\section*{Cross-talk probability of a silicon photomultiplier from its charge spectrum}

\subsection*{Problem}

An array of avalanche diodes without trenches is biased at an overvoltage $U=4.00$~V and lit by weak pulses. Its output charge $Q$ is integrated in one gate per pulse. The model has four premises.
\begin{enumerate}
\item The number of primary avalanches in a gate, from light and dark generation together, is Poisson distributed with mean $\mu>0$. Different gates are independent.
\item Each avalanche, primary or not, triggers one further avalanche with probability $p$, where $0\le p<1$, and none with probability $1-p$, independently of all other avalanches.
\item Every chain ends within its gate and never runs short of charged cells. There are no afterpulses.
\item Each avalanche delivers the same charge $q=CU$, where $C$ is the cell capacitance. The readout adds no noise.
\end{enumerate}
The following data were made for this exercise. The two charges are rounded, each by at most $h=0.05$~fC.
\begin{center}
\begin{tabular}{ll}
Number of gates $N$ & 100000 \\
Number of empty gates $N_0$ & 22340 \\
Mean charge $\bar Q$ of all gates & 0.3425 pC \\
Standard deviation $s$ of the charge, with divisor $N$ & 0.3191 pC
\end{tabular}
\end{center}
The charge scale has a standard uncertainty of 2\,\%, and the overvoltage has an independent one of 0.05~V.

(a) Derive the mean and variance of $Q$ and the excess noise factor. (b) Infer $\mu$, $p$, $q$ and $C$. (c) Derive the statistical errors of $\mu$, $p$ and $q$. (d) Find the effects of rounding, of a scale error and of a zero offset, and the uncertainty of $C$. (e) Find the illumination that minimises the statistical error of $p$ at fixed $N$.

\subsection*{Solution}

\paragraph{(a) Forward model.}
A primary avalanche yields a cluster of $K=k$ avalanches if $k-1$ triggers succeed and the next one fails. The cluster size is therefore geometric:
\begin{equation}
P(K=k)=(1-p)p^{k-1},\qquad
\phi(t)=\langle e^{tK}\rangle=\frac{(1-p)e^t}{1-pe^t},
\end{equation}
with $k\ge1$ and $pe^t<1$. Differentiating at $t=0$ gives the moments
\begin{equation}
\langle K\rangle=\frac{1}{1-p},\quad
\langle K^2\rangle=\frac{1+p}{(1-p)^2},\quad
\langle K^3\rangle=\frac{G}{(1-p)^3},\quad
\langle K^4\rangle=\frac{H}{(1-p)^4},
\end{equation}
where $G=1+4p+p^2$ and $H=1+11p+11p^2+p^3$.

The total number $n$ of avalanches in a gate is a sum over a Poisson number $j$ of independent clusters, so
\begin{equation}
\langle e^{tn}\rangle=\sum_{j=0}^{\infty}e^{-\mu}\frac{\mu^j}{j!}\,\phi(t)^j=\exp\left[\mu\left(\phi(t)-1\right)\right].
\end{equation}
Taking the logarithm shows that the cumulants of $Q=qn$ are $\kappa_r=\mu q^r\langle K^r\rangle$. A gate is empty if and only if it has no primary avalanche. The probability $f$ of an empty gate, the mean $M=\kappa_1$ and the variance $V=\kappa_2$ are thus
\begin{equation}\label{eq:forward}
f=e^{-\mu},\qquad M=\frac{\mu q}{1-p},\qquad V=\frac{\mu q^2(1+p)}{(1-p)^2}.
\end{equation}
The excess noise factor $F$ is defined as the relative variance of the output, $V/M^2$, divided by that of the primaries, $1/\mu$:
\begin{equation}\label{eq:enf}
F=\frac{\mu V}{M^2}=\frac{\langle K^2\rangle}{\langle K\rangle^2}=1+p.
\end{equation}

\paragraph{(b) Inversion.}
The mean and variance leave $p$ undetermined: for any $p$, the choices $\mu=(1+p)M^2/V$ and $q=(1-p)M/\mu$ reproduce both. The empty gates supply the third equation. Replacing $f$, $M$ and $V$ in \eqref{eq:forward} and \eqref{eq:enf} by $N_0/N$, $\bar Q$ and $s^2$ gives
\begin{equation}\label{eq:inverse}
\mu=\ln\frac{N}{N_0},\qquad
p=\mu\,\frac{s^2}{\bar Q^2}-1,\qquad
q=\frac{(1-p)\bar Q}{\mu}.
\end{equation}
This solution is unique, and it is admissible if $1\le F<2$. The data give $\mu=1.499$ and $s^2/\bar Q^2=0.8680$, hence
\begin{equation}
F=1.301,\qquad p=0.301,\qquad q=0.1597\ \mathrm{pC}.
\end{equation}
The solution is admissible. The mean cluster size is 1.43, and $C=q/U=39.9$~fF.

\paragraph{(c) Statistical errors.}
We work to first order in the fluctuations, taking $Nf$ and $N(1-f)$ to be large, and evaluate the resulting coefficients at the inferred parameters. Define the relative errors
\begin{equation}
x=\frac{\delta\mu}{\mu}=-\frac{N_0/N-f}{\mu f},\qquad
y=\frac{\bar Q-M}{M},\qquad
z=\frac{s^2-V}{V}.
\end{equation}
Logarithmic differentiation of \eqref{eq:inverse} yields
\begin{equation}\label{eq:linear}
\frac{\delta p}{F}=x-2y+z,\qquad
\frac{\delta q}{q}=y-x-\frac{\delta p}{1-p}.
\end{equation}

The three errors come from the same gates, so their covariances are needed. Let $J$ equal $1$ for an empty gate and $0$ otherwise. Then $x$, $y$ and $z$ are the averages over the $N$ gates of the zero-mean variables
\begin{equation}
X=-\frac{J-f}{\mu f},\qquad Y=\frac{Q-M}{M},\qquad Z=\frac{(Q-M)^2-V}{V}.
\end{equation}
Using $M$ in place of $\bar Q$ in the variance changes it by $(\bar Q-M)^2$, which is of second order. Since the gates are independent, $\langle xy\rangle=\langle XY\rangle/N$, and likewise for the other products.

The variance of $J$ is $f(1-f)$. The third and fourth central moments of $Q$ are $\kappa_3$ and $\kappa_4+3\kappa_2^2$. With the abbreviation $A=(e^\mu-1-\mu)/\mu^2$ it follows that
\begin{equation}
\langle X^2\rangle=A+\frac1\mu,\quad
\langle Y^2\rangle=\frac{F}{\mu},\quad
\langle Z^2\rangle=2+\frac{H}{\mu F^2},\quad
\langle YZ\rangle=\frac{G}{\mu F}.
\end{equation}
When $J=1$ the charge is zero, so that $Y=-1$ and $Z=\mu/F-1$. Hence $\langle JY\rangle=-f$ and $\langle JZ\rangle=f(\mu/F-1)$, which gives
\begin{equation}
\langle XY\rangle=\frac1\mu,\qquad \langle XZ\rangle=\frac1\mu-\frac1F.
\end{equation}
The first variance gives the error of the primary mean directly:
\begin{equation}
\sigma_\mu=\sqrt{\frac{e^\mu-1}{N}}=0.0059.
\end{equation}

For the error of $p$ put $W=X-2Y+Z$ and collect the six terms:
\begin{equation}
\langle W^2\rangle=A+2-\frac2F+\frac1\mu\left(\frac{H+4F^3-4FG}{F^2}-1\right).
\end{equation}
Inserting the polynomials shows that $H+4F^3-4FG=F^3$, so the bracket equals $p$. Therefore
\begin{equation}\label{eq:sigp}
\sigma_p^2=\frac{F^2}{N}\langle W^2\rangle
=\frac{(1+p)^2}{N}\left(A+\frac p\mu+\frac{2p}{1+p}\right).
\end{equation}
With $A=0.880$ this gives $\sigma_p=\sigma_F=0.0051$. Omitting the covariances would replace $\langle W^2\rangle$ by $\langle X^2\rangle+4\langle Y^2\rangle+\langle Z^2\rangle$ and overstate $\sigma_p$ by a factor of 2.4.

For the error of $q$ put $D=Y-X$. The same six moments give
\begin{equation}
\langle D^2\rangle=A+\frac p\mu,\qquad
\langle DW\rangle=\frac{p(1-p)}{\mu F}+\frac1F-A.
\end{equation}
By \eqref{eq:linear}, $\delta q/q$ is the average of $D-FW/(1-p)$ over the gates. Squaring and taking the expectation yields
\begin{equation}
\frac{\sigma_q^2}{q^2}=\frac{4A+4p^2/\mu+2(p^2+2p-1)}{N(1-p)^2},
\end{equation}
so that $\sigma_q/q=0.80\,\%$.

\paragraph{(d) Rounding, scale and offset.}
Rounding leaves $x=0$ and, to first order, bounds the other errors by $|y|\le h/\bar Q$ and $|z|\le 2h/s$. Equation \eqref{eq:linear} then gives
\begin{equation}
|\delta p|\le 2Fh\left(\frac1{\bar Q}+\frac1s\right)=0.0008,
\end{equation}
which is less than a fifth of $\sigma_p$.

A scale error multiplies all charges by $1+\varepsilon$, so that $x=0$, $y=\varepsilon$ and $z=2\varepsilon$. It cancels in $p$ and gives $\delta q/q=\varepsilon$. The statistical, scale and overvoltage errors are independent and combine in $C=q/U$ as
\begin{equation}
\frac{\sigma_C}{C}=\sqrt{\frac{\sigma_q^2}{q^2}+\sigma_\varepsilon^2+\frac{\sigma_U^2}{U^2}}=2.5\,\%.
\end{equation}
The scale contributes the largest of the three terms.

A zero offset adds a constant $b$ to every charge. Provided the empty gates are still recognised, $x=z=0$ and $y=b/M$, so
\begin{equation}
\delta p=-\frac{2Fb}{M}.
\end{equation}
A positive offset lowers the inferred cross-talk probability. The shift stays below $\sigma_p$ if $|b|<M\sigma_p/(2F)=0.67$~fC.

\paragraph{(e) Best illumination.}
At fixed $p>0$ and $N$, the part of \eqref{eq:sigp} that depends on $\mu$ is $A+p/\mu$. The series $A=\sum_{j\ge0}\mu^j/(j+2)!$ has positive coefficients, so $A+p/\mu$ is strictly convex for $\mu>0$. It diverges both as $\mu\to0$ and as $\mu\to\infty$, and therefore has a single minimum $\mu_*$. Setting its derivative to zero gives
\begin{equation}
(\mu_*-2)e^{\mu_*}+\mu_*+2=p\,\mu_*.
\end{equation}
For the inferred $p$ the root is $\mu_*=1.03$, at which 36\,\% of the gates are empty and $\sigma_p=0.0050$. This error is 2.0\,\% smaller than that of the given run.

The minimum is shallow, so the given run loses little, whereas the error grows in weak light, where few gates hold an avalanche, and in strong light, where few are empty. The figure shows $\sigma_p$ from \eqref{eq:sigp} against $\mu$ at fixed $p=0.301$ and $N=100000$. The upper curve omits the covariances and overstates the error throughout, most of all in weak light.

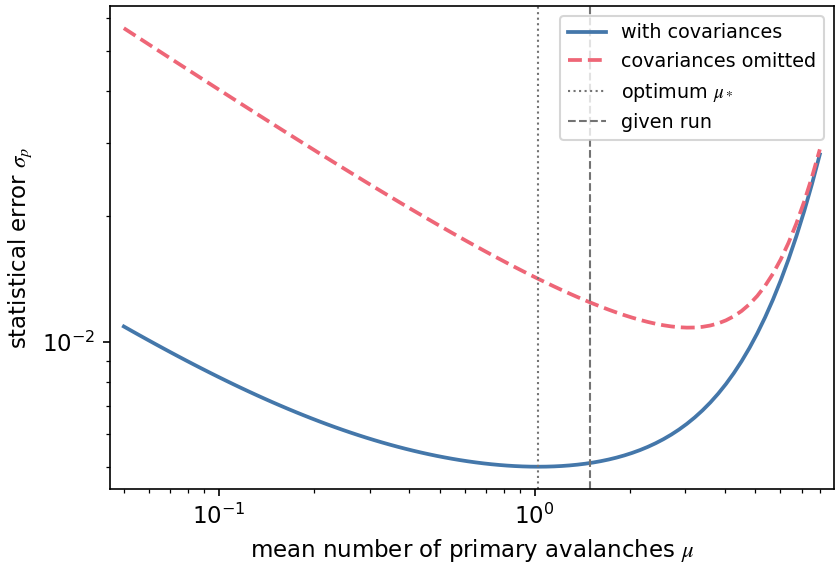

\paragraph{Result.}
With zero offset, the parameters of the single-chain model at $U=4.00$~V and their standard uncertainties are
\begin{equation}
\begin{aligned}
\mu&=1.499\pm0.006, &\qquad p&=0.301\pm0.005,\\
F&=1.301\pm0.005, &\qquad C&=(39.9\pm1.0)\ \mathrm{fF}.
\end{aligned}
\end{equation}